## How does the back gate shift the threshold of a fully depleted dual-gate transistor?

I have a model n-channel transistor with an oxide-semiconductor film 40 nm thick between two insulated gates. The channel forms at the front (top) surface, and the film behind it is depleted. How does the front-gate threshold $V_T$ depend on the back-gate voltage $V_{BG}$, and how does that change with each layer's thickness and permittivity?

---

## Answer

The slope is

$$\gamma\equiv-\frac{dV_T}{dV_{BG}}=\frac{1}{C_f}\,\frac{C_sC_b}{C_s+C_b},$$

with capacitances per area $C_i=\kappa_i\varepsilon_0/t_i$ for the front insulator ($f$), film ($s$, $t_s=d$) and back insulator ($b$).

**Derivation.** Take one-dimensional electrostatics, a grounded source and a small drain voltage. Threshold means that the front-surface potential $\psi_f$ reaches a fixed value, with mobile charge left out of the balance. The film holds a uniform fixed charge density $\rho$. Both gate voltages are counted from constant offsets that absorb work-function differences and fixed interface charge. Integrating Poisson's equation across the film and matching displacements at its surfaces gives

$$C_f(V_T-\psi_f)=C_s(\psi_f-\psi_b)-\tfrac12\rho d,$$
$$C_b(\psi_b-V_{BG})=C_s(\psi_f-\psi_b)+\tfrac12\rho d.$$

At fixed $\psi_f$ and $\rho$, the second line gives $d\psi_b/dV_{BG}=C_b/(C_s+C_b)$. The first gives $dV_T=-(C_s/C_f)\,d\psi_b$, hence the slope above. The fixed charge moves $V_T$ but not $\gamma$.

**Scaling.** Three capacitances of one dimension leave two ratios, $u=C_b/C_f$ and $r=C_b/C_s$:

$$\gamma=\frac{u}{1+r}=\frac{t_f/\kappa_f}{d/\kappa_s+t_b/\kappa_b}.$$

Expanding in $r$ or $1/r$ gives both regimes:

| Regime | Reached by | $\gamma$ with leading correction |
|---|---|---|
| $r\ll1$ | small $d$ or $\kappa_b$; large $t_b$ or $\kappa_s$ | $\dfrac{C_b}{C_f}\left(1-\dfrac{C_b}{C_s}\right)$ |
| $r\gg1$ | large $d$ or $\kappa_b$; small $t_b$ or $\kappa_s$ | $\dfrac{C_s}{C_f}\left(1-\dfrac{C_s}{C_b}\right)$ |

The corrected forms fall below $\gamma$ by the fractions $r^2$ and $r^{-2}$, respectively.

The two leading terms cross at $r=1$, where $\gamma$ is half of either. This happens at $d^*=\kappa_s t_b/\kappa_b$ for fixed $t_b$, or at $t_b^*=\kappa_b d/\kappa_s$ for fixed $d$.

The front insulator enters as $\gamma\propto t_f/\kappa_f$ at every thickness, so it has no correction term. It sets where the two gates have equal leverage, $\gamma=1$:

$$t_f^*=\kappa_f\left(\frac{d}{\kappa_s}+\frac{t_b}{\kappa_b}\right).$$

**Numbers for the model.** Assume $\kappa_s=$ 10, a front insulator with $\kappa_f=$ 8 and $t_f=$ 50 nm, and a back insulator with $\kappa_b=$ 4 and $t_b=$ 100 nm.

| Quantity | Value |
|---|---|
| $r$ | 0.160 |
| $\gamma$, full formula | 0.216 |
| $\gamma$, leading term $C_b/C_f$ | 0.250 |
| $\gamma$, with correction | 0.210 |
| $d^*$ | 250 nm |
| $t_b^*$ | 16 nm |
| $t_f^*$ | 232 nm |

The film is thinner than $d^*$, so this device lies on the $r<1$ side. Lowering $V_{BG}$ by 5 V raises $V_T$ by 1.08 V and lowers the back-surface potential by 0.690 V, provided the film stays free of mobile charge behind the front channel throughout the step.

How does $\gamma$ pass from one regime to the other as the film gets thicker? The plot shows the full formula and both leading terms against $d$, with $\kappa_s=$ 10, $\kappa_f=$ 8, $t_f=$ 50 nm, $\kappa_b=$ 4 and $t_b=$ 100 nm held fixed. The full curve follows $C_b/C_f$ in thin films and $C_s/C_f$ in thick ones, and it runs below both where they cross, at $d^*=$ 250 nm.

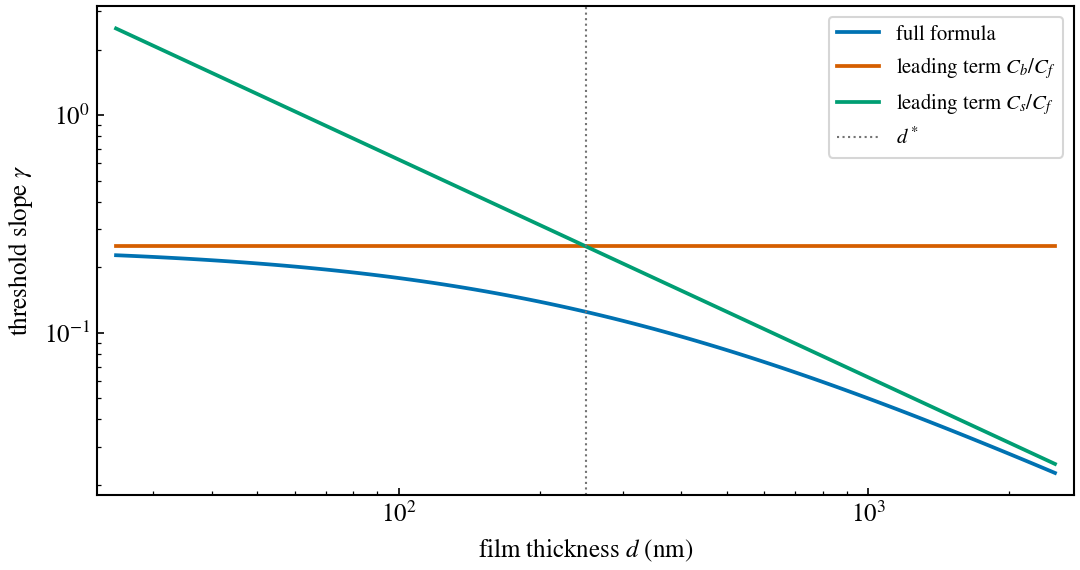

